\section*{Tyablikov decoupling for the Heisenberg ferromagnet}

\subsection*{1. Model and conventions}

Place a spin of length $S$ on each of the $N$ sites $\mathbf R_i$ of a Bravais lattice with periodic boundary conditions. The lattice is a chain, a square lattice, or one of the three cubic lattices: simple (sc), body-centred (bcc) or face-centred (fcc). Each site has $z$ nearest neighbours, reached by vectors $\boldsymbol\rho$ that come in pairs $\pm\boldsymbol\rho$, and $i+\rho$ labels the site at $\mathbf R_i+\boldsymbol\rho$. We set $\hbar=1$, so that spins are dimensionless and frequencies are energies. The Hamiltonian is
\begin{equation}
H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-h\sum_i S_i^z ,
\label{eq:H}
\end{equation}
where $J>0$, each nearest-neighbour bond $\langle ij\rangle$ is counted once, and $h>0$ is a Zeeman energy. With $S^\pm=S^x\pm iS^y$ the spin algebra reads
\begin{equation}
[S_i^+,S_j^-]=2S_i^z\,\delta_{ij},\qquad [S_i^+,S_j^z]=-S_i^+\,\delta_{ij}.
\label{eq:algebra}
\end{equation}

Angular brackets around an operator denote the canonical average at temperature $T>0$, with $\beta=1/k_BT$. By translation invariance the magnetisation $m=\langle S_i^z\rangle$ is the same on every site, and we seek solutions with $m>0$. The spontaneous magnetisation is defined by taking $N\to\infty$ first and $h\to0^+$ afterwards.

\subsection*{2. The Green's function and its equation of motion}

For two operators $A$ and $B$, with $A(t)=e^{iHt}Ae^{-iHt}$, define the retarded commutator Green's function and its transform for $\operatorname{Im}\omega>0$:
\begin{equation}
G(t)=-i\theta(t)\langle[A(t),B]\rangle,\qquad
\langle\!\langle A;B\rangle\!\rangle=\int_{-\infty}^{\infty}dt\,e^{i\omega t}G(t).
\label{eq:G}
\end{equation}

\paragraph{Predict.} Time enters $G(t)$ in two places. Which two terms does $i\,dG/dt$ contain?

\paragraph{Answer.} The step function gives $\delta(t)\langle[A,B]\rangle$. The Heisenberg equation $i\,dA/dt=[A,H]$ gives a Green's function in which $[A,H]$ takes the place of $A$. In the transform, an integration by parts turns $i\,d/dt$ into $\omega$. The boundary terms vanish because $G$ is zero for $t<0$ and $e^{i\omega t}$ decays for $t\to\infty$. Hence
\begin{equation}
\omega\langle\!\langle A;B\rangle\!\rangle=\langle[A,B]\rangle+\langle\!\langle[A,H];B\rangle\!\rangle .
\label{eq:eom}
\end{equation}

To recover thermal averages from the Green's function, insert eigenstates $|\mu\rangle$ of $H$ with energies $\varepsilon_\mu$ and normalised Boltzmann weights $w_\mu$. Write $\Delta_{\nu\mu}=\varepsilon_\nu-\varepsilon_\mu$. The matrix element $A_{\mu\nu}(t)$ carries the factor $e^{-i\Delta_{\nu\mu}t}$, and $-i\int_0^\infty e^{i(\omega-\Delta)t}dt=1/(\omega-\Delta)$. Therefore
\begin{equation}
\langle\!\langle A;B\rangle\!\rangle=\sum_{\mu\nu}\frac{(w_\mu-w_\nu)A_{\mu\nu}B_{\nu\mu}}{\omega-\Delta_{\nu\mu}},
\qquad
\langle BA\rangle=\sum_{\mu\nu}w_\nu A_{\mu\nu}B_{\nu\mu}.
\label{eq:lehmann}
\end{equation}

\paragraph{Predict.} By what function of the pole position must each residue in the first sum be multiplied to give the matching term of the second?

\paragraph{Answer.} Since $w_\mu=w_\nu e^{\beta\Delta_{\nu\mu}}$, we have $w_\nu=(w_\mu-w_\nu)/(e^{\beta\Delta_{\nu\mu}}-1)$ for $\Delta_{\nu\mu}\neq0$. The factor is the Bose function, and it follows from the Boltzmann weights without any assumption that $A$ and $B$ are boson operators. This is the spectral theorem:
\begin{equation}
\langle\!\langle A;B\rangle\!\rangle=\sum_k\frac{r_k}{\omega-E_k}
\quad\Longrightarrow\quad
\langle BA\rangle=\sum_k r_k\,n(E_k),\qquad n(E)=\frac1{e^{\beta E}-1}.
\label{eq:spectral}
\end{equation}

Its condition is that $A$ connects no two states of equal energy. We shall take $A=S_i^+$, which raises the total $S^z$ by one. The total $S^z$ commutes with $H$, so each relevant $\Delta_{\nu\mu}$ is a difference of exchange energies plus $h$. For finite $N$ it vanishes at no more than finitely many values of $h$, and we exclude those values.

\subsection*{3. The commutator with the Hamiltonian}

Write the product on one bond as
\begin{equation}
\mathbf S_i\cdot\mathbf S_l=S_i^zS_l^z+\tfrac12\left(S_i^+S_l^-+S_i^-S_l^+\right).
\end{equation}

\paragraph{Predict.} Which of these three terms fail to commute with $S_i^+$? Is the commutator linear in the spin operators?

\paragraph{Answer.} By Eq.~\eqref{eq:algebra} the first term contributes $-S_i^+S_l^z$, the second nothing, and the third $S_i^zS_l^+$. The commutator is thus quadratic. Site $i$ belongs to $z$ bonds, each with the coefficient $-J$, and the Zeeman term contributes $+hS_i^+$:
\begin{equation}
[S_i^+,H]=hS_i^++J\sum_\rho\left(S_{i+\rho}^zS_i^+-S_i^zS_{i+\rho}^+\right).
\label{eq:comm}
\end{equation}

Let $B_j$ be an operator that acts on site $j$ alone and has the same form on every site. We leave that form open, and define
\begin{equation}
G_{ij}=\langle\!\langle S_i^+;B_j\rangle\!\rangle,\qquad b=\langle[S_j^+,B_j]\rangle .
\end{equation}
Operators on different sites commute, so $\langle[S_i^+,B_j]\rangle=b\,\delta_{ij}$. Equation~\eqref{eq:eom} becomes
\begin{equation}
(\omega-h)G_{ij}=b\,\delta_{ij}+J\sum_\rho\Big(\langle\!\langle S_{i+\rho}^zS_i^+;B_j\rangle\!\rangle-\langle\!\langle S_i^zS_{i+\rho}^+;B_j\rangle\!\rangle\Big).
\label{eq:chain}
\end{equation}
This equation is not closed, because its right side contains Green's functions with two spin operators to the left of the semicolon.

\subsection*{4. The decoupling and the magnon energies}

\paragraph{Predict.} Each product in Eq.~\eqref{eq:chain} consists of an $S^z$ and an $S^+$ on different sites. Which factor can be replaced by its average so that a linear equation for $G_{ij}$ results?

\paragraph{Answer.} The average of $S^+$ vanishes, since the thermal state is invariant under rotations about the $z$ axis. The average of $S^z$ is $m$. Write $S_l^z=m+(S_l^z-m)$ and drop the Green's function that contains the fluctuation $S_l^z-m$:
\begin{equation}
\langle\!\langle S_l^zS_i^+;B_j\rangle\!\rangle\;\longrightarrow\;m\,\langle\!\langle S_i^+;B_j\rangle\!\rangle,\qquad l\neq i.
\label{eq:tyablikov}
\end{equation}
This is the Tyablikov decoupling. We adopt it as a premise for every choice of $B_j$, and we apply the spectral theorem to the Green's functions that it yields. All results below rest on this approximation.

Equation~\eqref{eq:chain} now closes:
\begin{equation}
(\omega-h)G_{ij}=b\,\delta_{ij}+Jm\sum_\rho\left(G_{ij}-G_{i+\rho,j}\right).
\label{eq:closed}
\end{equation}
Its coefficients are translation invariant, so we expand in the $N$ wave vectors of the Brillouin zone,
\begin{equation}
G_{ij}=\frac1N\sum_{\mathbf q}e^{i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)}G_{\mathbf q},\qquad
\delta_{ij}=\frac1N\sum_{\mathbf q}e^{i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)}.
\end{equation}
Shifting $i$ to $i+\rho$ multiplies each term by $e^{i\mathbf q\cdot\boldsymbol\rho}$. The sum over neighbours therefore produces $z\gamma_{\mathbf q}$, with
\begin{equation}
\gamma_{\mathbf q}=\frac1z\sum_\rho e^{i\mathbf q\cdot\boldsymbol\rho}=\frac1z\sum_\rho\cos(\mathbf q\cdot\boldsymbol\rho),
\label{eq:gamma}
\end{equation}
where the sines cancel between $\boldsymbol\rho$ and $-\boldsymbol\rho$.

\paragraph{Predict.} How many poles does $G_{\mathbf q}$ have, and does their position depend on the choice of $B_j$?

\paragraph{Answer.} Equation~\eqref{eq:closed} reads $[\omega-h-zJm(1-\gamma_{\mathbf q})]G_{\mathbf q}=b$. There is one pole, and $B_j$ affects its residue but not its position:
\begin{equation}
G_{\mathbf q}=\frac{b}{\omega-E_{\mathbf q}},\qquad
\boxed{E_{\mathbf q}=h+zJm\,(1-\gamma_{\mathbf q})}.
\label{eq:Eq}
\end{equation}
These are the magnon energies. They are positive, because $\gamma_{\mathbf q}\le1$, $m>0$ and $h>0$. At $\mathbf q=0$ the energy is $h$, so the spectrum becomes gapless as $h\to0$. Temperature enters through $m$, which scales the exchange part $E_{\mathbf q}-h$ by the same factor for every $\mathbf q$.

\subsection*{5. Self-consistency for spin one half}

The magnetisation in Eq.~\eqref{eq:Eq} is still unknown. To determine it, take $i=j$. The function $G_{jj}=N^{-1}\sum_{\mathbf q}b/(\omega-E_{\mathbf q})$ has a pole of residue $b/N$ for each $\mathbf q$. The spectral theorem \eqref{eq:spectral} then gives, with the site index suppressed,
\begin{equation}
\langle BS^+\rangle=\Phi\,\langle[S^+,B]\rangle,\qquad
\Phi=\frac1N\sum_{\mathbf q}n(E_{\mathbf q}).
\label{eq:master}
\end{equation}

\paragraph{Predict.} Choose $B=S^-$. For which spin length does Eq.~\eqref{eq:master} become an equation between $m$ and $\Phi$ with no further unknown?

\paragraph{Answer.} The right side is $2m\Phi$. The left side follows from $S^-S^+=S(S+1)-S^z-(S^z)^2$, which brings in $\langle(S^z)^2\rangle$. For $S=\tfrac12$ this square is the constant $\tfrac14$. Then $\tfrac12-m=2m\Phi$, or
\begin{equation}
\boxed{m=\frac{1}{2(1+2\Phi)}}\qquad(S=\tfrac12).
\label{eq:half}
\end{equation}
Since $\Phi$ depends on $m$ through $E_{\mathbf q}$, this is a self-consistency equation.

\subsection*{6. Self-consistency for any spin}

Let $p_M$ be the probability that a given spin is in the state $|M\rangle$ with $S^z=M$. There are $2S+1$ such probabilities and one normalisation condition, so $2S$ equations are needed.

\paragraph{Predict.} Which $2S$ operators $B$ turn both $BS^+$ and $S^+B$ into multiples of projectors?

\paragraph{Answer.} Take the single lowering steps $B=|M\rangle\langle M+1|$ for $M=-S,\dots,S-1$. We have $S^+|M\rangle=c_M|M+1\rangle$, where $c_M=\sqrt{S(S+1)-M(M+1)}$ is positive in this range. Hence
\begin{equation}
BS^+=c_M|M\rangle\langle M|,\qquad S^+B=c_M|M+1\rangle\langle M+1|.
\end{equation}
Insert these into Eq.~\eqref{eq:master} and cancel $c_M$. The result is $p_M=\Phi\,(p_{M+1}-p_M)$, that is,
\begin{equation}
\frac{p_{M+1}}{p_M}=1+\frac1\Phi\equiv e^{y}.
\label{eq:ratio}
\end{equation}
The ratio is independent of $M$, so $p_M$ is proportional to $e^{yM}$. The normalising sum is geometric,
\begin{equation}
Z(y)=\sum_{M=-S}^{S}e^{yM}=\frac{\sinh[(S+\frac12)y]}{\sinh(y/2)},
\end{equation}
and its logarithmic derivative is the mean of $M$:
\begin{equation}
m=\frac{d\ln Z}{dy}=(S+\tfrac12)\coth[(S+\tfrac12)y]-\tfrac12\coth\frac y2 .
\label{eq:my}
\end{equation}
Use $\coth u=1+2/(e^{2u}-1)$ in both terms, together with $e^y=(1+\Phi)/\Phi$. The second hyperbolic cotangent equals $1+2\Phi$, and
\begin{equation}
m=S-\Phi+\frac{(2S+1)\,\Phi^{2S+1}}{(1+\Phi)^{2S+1}-\Phi^{2S+1}}.
\label{eq:general}
\end{equation}
For $S=\tfrac12$ the right side is $\tfrac12-\Phi+2\Phi^2/(1+2\Phi)$, which reduces to Eq.~\eqref{eq:half}.

The derivative $dm/dy$ is the variance of $M$ and is positive, while $y$ falls as $\Phi$ grows. Thus $m$ decreases steadily from $S$ at $\Phi\to0$ to zero at $\Phi\to\infty$. In the latter limit $y\to0$ and $y\Phi\to1$. Expanding Eq.~\eqref{eq:my} with $\coth u=1/u+u/3+O(u^3)$, the terms in $1/y$ cancel and leave $m=\tfrac13[(S+\tfrac12)^2-\tfrac14]\,y+O(y^3)$. Therefore
\begin{equation}
\lim_{\Phi\to\infty}m\,\Phi=\frac{S(S+1)}{3}.
\label{eq:mPhi}
\end{equation}

\subsection*{7. The role of dimension}

Now let $N\to\infty$, so that $N^{-1}\sum_{\mathbf q}$ becomes the average over the Brillouin zone, written with an overbar. Define
\begin{equation}
W=\overline{\left(\frac1{1-\gamma_{\mathbf q}}\right)}.
\label{eq:W}
\end{equation}
To relate $\Phi$ to $W$ we use the partial-fraction expansion
\begin{equation}
\coth u=\frac1u+\sum_{k=1}^\infty\frac{2u}{u^2+k^2\pi^2}.
\label{eq:pf}
\end{equation}
It shows that $\coth u>1/u$ for $u>0$. Combining this with $1/(e^x-1)=\tfrac12[\coth(x/2)-1]$ and with $e^x-1>x$ gives
\begin{equation}
\frac1x-\frac12<\frac1{e^x-1}<\frac1x\qquad(x>0).
\label{eq:bose}
\end{equation}

\paragraph{Predict.} In which dimensions $d$ is $W$ finite? What happens to $m$ as $h\to0^+$ if it is infinite?

\paragraph{Answer.} The denominator $1-\gamma_{\mathbf q}$ vanishes when every $\mathbf q\cdot\boldsymbol\rho$ is a multiple of $2\pi$. The vectors $\boldsymbol\rho$ generate the lattice, so within the zone this means $\mathbf q=0$. On our lattices, symmetry gives $\sum_\rho(\mathbf q\cdot\boldsymbol\rho)^2=z\rho^2q^2/d$, and expanding the cosines in Eq.~\eqref{eq:gamma} yields
\begin{equation}
1-\gamma_{\mathbf q}=\frac{\rho^2q^2}{2d}+O(q^4).
\end{equation}
The neighbourhood of the origin contributes to $W$ in proportion to $\int q^{d-1}dq/q^2$. With a lower cutoff $q_0\to0$, this integral diverges as $1/q_0$ for $d=1$ and as $\ln(1/q_0)$ for $d=2$. It converges for $d=3$.

Since $m\le S$, we have $E_{\mathbf q}\le h+zJS(1-\gamma_{\mathbf q})$. The lower bound in Eq.~\eqref{eq:bose} then implies
\begin{equation}
\Phi>k_BT\;\overline{\left(\frac{1}{h+zJS(1-\gamma_{\mathbf q})}\right)}-\frac12 .
\end{equation}
As $h\to0^+$ the average increases to $W/(zJS)$, by monotone convergence. If $W$ is infinite, then $\Phi\to\infty$ and $m\to0$. Within the decoupling, the chain and the square lattice therefore have no spontaneous magnetisation at any $T>0$.

\subsection*{8. The Curie temperature in three dimensions}

For finite $W$ and a solution whose $m$ stays positive, the upper bound in Eq.~\eqref{eq:bose} allows $h\to0^+$ to be taken inside the zone average, by dominated convergence. Then $\Phi$ depends on $m$ and $T$ through a single variable:
\begin{equation}
s=\frac{zJm}{k_BT},\qquad
\Phi(s)=\overline{\left(\frac1{e^{s(1-\gamma_{\mathbf q})}-1}\right)}.
\label{eq:s}
\end{equation}
Each $s>0$ fixes $\Phi$, Eq.~\eqref{eq:general} fixes $m$, and $k_BT=zJm/s$ fixes the temperature. This is the ordered solution in parametric form. The Curie temperature $T_c$ is defined as the temperature at which $m$ tends to zero along it.

\paragraph{Predict.} Which end of the range of $s$ gives $m\to0$? Does the ratio $m/s$ have a finite limit there?

\paragraph{Answer.} Averaging Eq.~\eqref{eq:bose} with $x=s(1-\gamma_{\mathbf q})$ gives
\begin{equation}
\frac Ws-\frac12<\Phi(s)<\frac Ws .
\end{equation}
For $s\to\infty$ we obtain $\Phi\to0$, $m\to S$ and $T\to0$. For $s\to0$ we obtain $\Phi\to\infty$, hence $m\to0$, with $s\Phi\to W$. Write the temperature as $k_BT=zJ\,(m\Phi)/(s\Phi)$ and use Eq.~\eqref{eq:mPhi} in the numerator:
\begin{equation}
\boxed{k_BT_c=\frac{zJ\,S(S+1)}{3W}}.
\label{eq:Tc}
\end{equation}

\paragraph{Predict.} Replacing $\gamma_{\mathbf q}$ by its zone average, zero, makes the magnon band flat. Does restoring the dispersion raise or lower $T_c$?

\paragraph{Answer.} For the flat band, Eq.~\eqref{eq:ratio} gives $y=\beta(h+zJm)$, the Boltzmann distribution of one spin in the Weiss mean field. In that case $W$ is replaced by $1$, and the transition lies at $k_BT_0=zJS(S+1)/3$. For the dispersive band, average the identity $1/(1-\gamma)=1+\gamma+\gamma^2/(1-\gamma)$. The second term averages to zero and the third has a positive average. Hence $W>1$, and $T_c=T_0/W$ lies below $T_0$.

To evaluate $W$, let $a$ be the edge of the cubic cell. Put $C_\alpha=\cos x_\alpha$, with $x_\alpha=q_\alpha a$ for sc and $x_\alpha=q_\alpha a/2$ for bcc and fcc. Summing Eq.~\eqref{eq:gamma} over the neighbours gives
\begin{equation}
\gamma^{\rm sc}=\frac{C_1+C_2+C_3}{3},\qquad
\gamma^{\rm bcc}=C_1C_2C_3,\qquad
\gamma^{\rm fcc}=\frac{C_1C_2+C_2C_3+C_3C_1}{3}.
\label{eq:cubic}
\end{equation}
Each function is even and $2\pi$-periodic in every $x_\alpha$, so the zone average equals the average over the cube $0\le x_\alpha\le\pi$. The three averages \eqref{eq:W} are Watson's integrals, whose known closed forms we use:
\begin{align}
W_{\rm sc}&=\frac{\sqrt6}{32\pi^3}\,\Gamma(\tfrac1{24})\,\Gamma(\tfrac5{24})\,\Gamma(\tfrac7{24})\,\Gamma(\tfrac{11}{24}),\\
W_{\rm bcc}&=\frac{\Gamma(\frac14)^4}{4\pi^3},\qquad
W_{\rm fcc}=\frac{9\,\Gamma(\frac13)^6}{2^{14/3}\pi^4}.
\end{align}
Their values, and the resulting ratios $T_c/T_0=1/W$, are as follows.
\begin{center}
\begin{tabular}{lccc}
lattice & $z$ & $W$ & $T_c/T_0$\\
\hline
sc & 6 & 1.516 & 0.659\\
bcc & 8 & 1.393 & 0.718\\
fcc & 12 & 1.345 & 0.744
\end{tabular}
\end{center}

\subsection*{9. The magnetisation curve for spin one half}

For $S=\tfrac12$, Eq.~\eqref{eq:Tc} reads $k_BT_c=zJ/(4W)$. Equations~\eqref{eq:half} and \eqref{eq:s} then take the form
\begin{equation}
F(s)\equiv1+2\Phi=\overline{\coth\frac{s(1-\gamma_{\mathbf q})}{2}},\qquad
m=\frac1{2F(s)},\qquad \frac{T}{T_c}=\frac{2W}{sF(s)}.
\label{eq:param}
\end{equation}
The function $F$ decreases with $s$. The product $sF$ increases, because by Eq.~\eqref{eq:pf} $u\coth u$ is $1$ plus a sum of increasing terms. There is thus one ordered solution for each $T<T_c$ and none above $T_c$.

\paragraph{Predict.} With what power of $T_c-T$ does $m$ vanish?

\paragraph{Answer.} Each term of the sum in Eq.~\eqref{eq:pf} lies between $2u/(k\pi)^2-2u^3/(k\pi)^4$ and $2u/(k\pi)^2$. With $\sum k^{-2}=\pi^2/6$ and $\sum k^{-4}=\pi^4/90$, it follows that $\coth u$ lies between $1/u+u/3-u^3/45$ and $1/u+u/3$. Set $u=s(1-\gamma_{\mathbf q})/2$ and average over the zone:
\begin{equation}
\frac{2W}{s}+\frac s6-\frac{\kappa s^3}{360}<F(s)<\frac{2W}{s}+\frac s6,\qquad
\kappa=\overline{(1-\gamma_{\mathbf q})^3}.
\label{eq:bounds}
\end{equation}
For small $s$, Eq.~\eqref{eq:param} gives $1-T/T_c=s^2/(12W)+O(s^4)$ and $m=s/(4W)+O(s^3)$. Eliminating $s$ yields a square-root law:
\begin{equation}
m^2=\frac{3}{4W}\left(1-\frac T{T_c}\right)+O\!\left[\left(1-\frac T{T_c}\right)^2\right].
\label{eq:critical}
\end{equation}

\subsection*{10. Illustration: an fcc model with the Curie temperature of nickel}

The compiled Curie temperature of fcc Ni is 627.5 K (Pajda 2001). Take the Hamiltonian \eqref{eq:H} on the fcc lattice at $h\to0^+$, with an assumed spin $S=0.5$, and fix $J$ by requiring Eq.~\eqref{eq:Tc} to reproduce this temperature. The numbers below belong to this model of localised spins with nearest-neighbour exchange, treated with the decoupling \eqref{eq:tyablikov}.

With $z=12$ and $W=W_{\rm fcc}$, Eq.~\eqref{eq:Tc} gives
\begin{equation}
J=\frac{W k_BT_c}{3}=24.2\ \text{meV}.
\end{equation}
For the same $J$, the flat band would order at $T_0=WT_c$, which is 844 K.

The function $\gamma^{\rm fcc}$ in Eq.~\eqref{eq:cubic} is linear in each $C_\alpha$, so its extremes are attained at $C_\alpha=\pm1$. These corners give the values $1$ and $-\tfrac13$. The top of the magnon band is therefore $\tfrac43zJm=16Jm$. At $T\to0$ it equals $8J$, or 194 meV.

\paragraph{Predict.} At what temperature has the magnetisation of the model fallen to half its saturation value? Use Eq.~\eqref{eq:bounds} to enclose the answer.

\paragraph{Answer.} Half saturation means $m=\tfrac14$. By Eq.~\eqref{eq:param} this requires $F(s)=2$, and then $T=T_cW/s$. To find $\kappa$, note that odd powers of $C_\alpha$ average to zero and $\overline{C_\alpha^2}=\tfrac12$. In $\gamma^2$ the three squared terms survive, and in $\gamma^3$ the term $6C_1^2C_2^2C_3^2/27$ survives. Thus
\begin{equation}
\overline{\gamma^2}=\frac1{12},\qquad \overline{\gamma^3}=\frac1{36},\qquad
\kappa=1+3\,\overline{\gamma^2}-\overline{\gamma^3}=\frac{11}{9}.
\end{equation}
The upper bound in Eq.~\eqref{eq:bounds} equals $2$ at $s_+=6-2\sqrt{9-3W}=1.543$, so $F(s_+)<2$. Solving numerically, the lower bound equals $2$ at $s_-=1.531$, so $F(s_-)>2$. Since $F$ decreases, the required $s$ lies between $s_-$ and $s_+$, and the temperature of half saturation obeys
\begin{equation}
546.8\ \text{K}<T_{1/2}<551.3\ \text{K}.
\end{equation}
The model therefore keeps half its magnetisation up to a temperature between 0.871\,$T_c$ and 0.879\,$T_c$, where the top of its magnon band has fallen to $4J$, or 96.9 meV.

The plot below shows $m(T)$ for this fcc model, obtained by solving Eq.~\eqref{eq:param} numerically, together with the flat-band result, both for $S=\tfrac12$, $J=24.2$ meV and $h\to0^+$. Both curves start from $m=\tfrac12$, but the dispersive band loses its magnetisation sooner, reaching zero at $T_c=627.5$ K instead of $T_0=844$ K. The second half of the magnetisation is lost within only about 80 K of $T_c$.

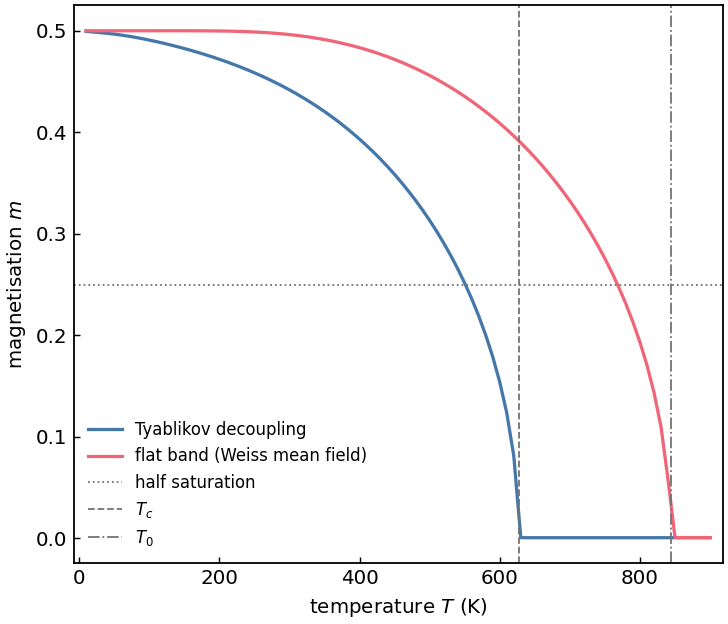

